# Worked example: the right answer from a diverging calculation

**Problem.** A transistor channel is an amorphous oxide film of thickness $t$, with the gate on its front side and nothing conducting behind it. The gate shifts the band edge by $w(x)$ at depth $x$, and electron traps spread evenly through the film fill in proportion to $w$. Their charge bends the band:

$$w''=\frac{w}{\lambda^2},$$

where the screening length $\lambda$ is set by the trap density. This is a model with a chosen trap density, no traps on the back face itself and negligible free charge.

Someone starts from a straight-line profile that falls to $w(t)=0$ at the back, then corrects it repeatedly. Each correction takes the trap charge from the old profile and computes a new one, keeping $w(0)$ fixed and making the slope zero at the back, since no field leaves there.

Using only the last three orange points, find (a) the thickness above which this procedure fails and (b) the true back-face shift of the 80 nm film.

## How an error passes through one correction

Suppose the old profile lies too low. It holds too few trapped electrons, so the new band bends too little and its back end comes out too high. Errors therefore change sign at each step.

Their size follows from the two ends. The error is zero at the front and flat at the back, so its longest wave is a quarter of a sine, $\sin(\pi x/2t)$. Integrating twice and dividing by $\lambda^2$ multiplies this wave by $-r$, with

$$r=\left(\frac{2t}{\pi\lambda}\right)^2.$$

The next wave that fits is multiplied by a factor nine times smaller, and the rest by less still. After a few corrections only the quarter wave matters, which is why the late points are the ones to use.

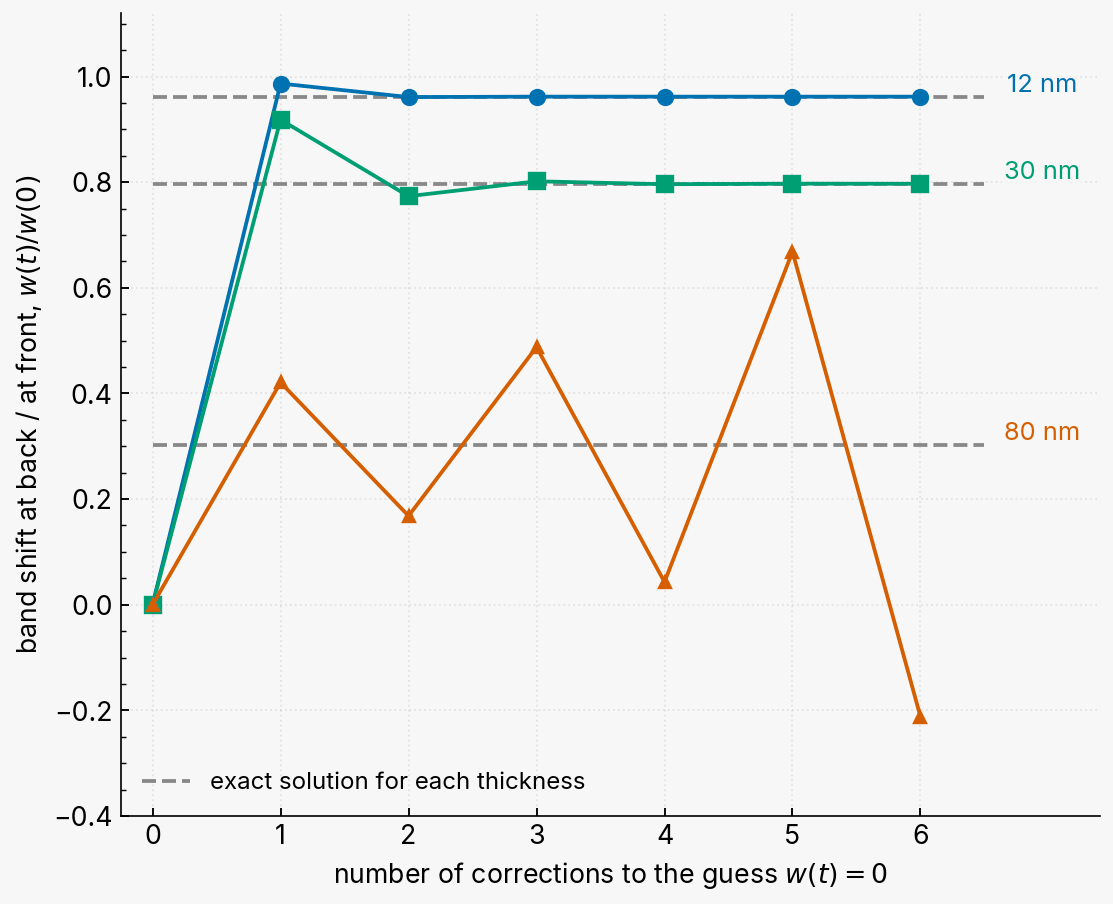

## Solution

**(a) The limiting thickness.** Measure the height of the last orange climb, from point 4 to point 5, and of the drop that follows it. When successive errors grow by $r$, so do successive steps. The drop divided by the climb gives $r\approx1.4$.

Since $r$ grows as $t^2$, it reaches 1 at

$$t=\frac{80\ \text{nm}}{\sqrt{1.4}}\approx68\ \text{nm}.$$

Thinner films settle and thicker ones do not. The green points offer a test: at 30 nm the same rule predicts $r=1.4\,(30/80)^2\approx0.20$, so each miss should be about a fifth of the one before. Compare the distances of green points 1 and 2 from their dashed line.

**(b) The true shift.** Points 5 and 6 miss the answer on opposite sides, by amounts in the ratio $1:1.4$. The answer must therefore divide the last orange segment in that ratio. Start at point 5 and go down by

$$\frac{1}{1+1.4}\approx0.42$$

of the drop. Read the height where you land, and see what else passes through it.

An independent route gives the number. From $r$,

$$\lambda=\frac{2\times80\ \text{nm}}{\pi\sqrt{1.4}}\approx43\ \text{nm},$$

and the exact profile with a flat back end has

$$\frac{w(t)}{w(0)}=\frac{1}{\cosh(t/\lambda)}=\frac{1}{\cosh(80/43)}\approx0.30.$$

The runaway points contain the correct answer because their error has a simple, known form. The 80 nm film itself has a perfectly steady solution; only the procedure is unstable. Its response to an error in the trap charge is larger than the error that caused it, and by point 6 it has even given the back face a shift of the wrong sign.

**What this means for the traps.** Follow the blue points from 0 to 1. A single correction carries the back of the 12 nm film almost all the way to the front's shift. Once the back end must be flat, only bending by trap charge can hold the back below the front, and over a distance much shorter than $\lambda$ that bending is slight. The band of a thin film therefore moves nearly as one piece, so traps at every depth fill almost equally. The straight-line starting profile would have counted only about half of that charge.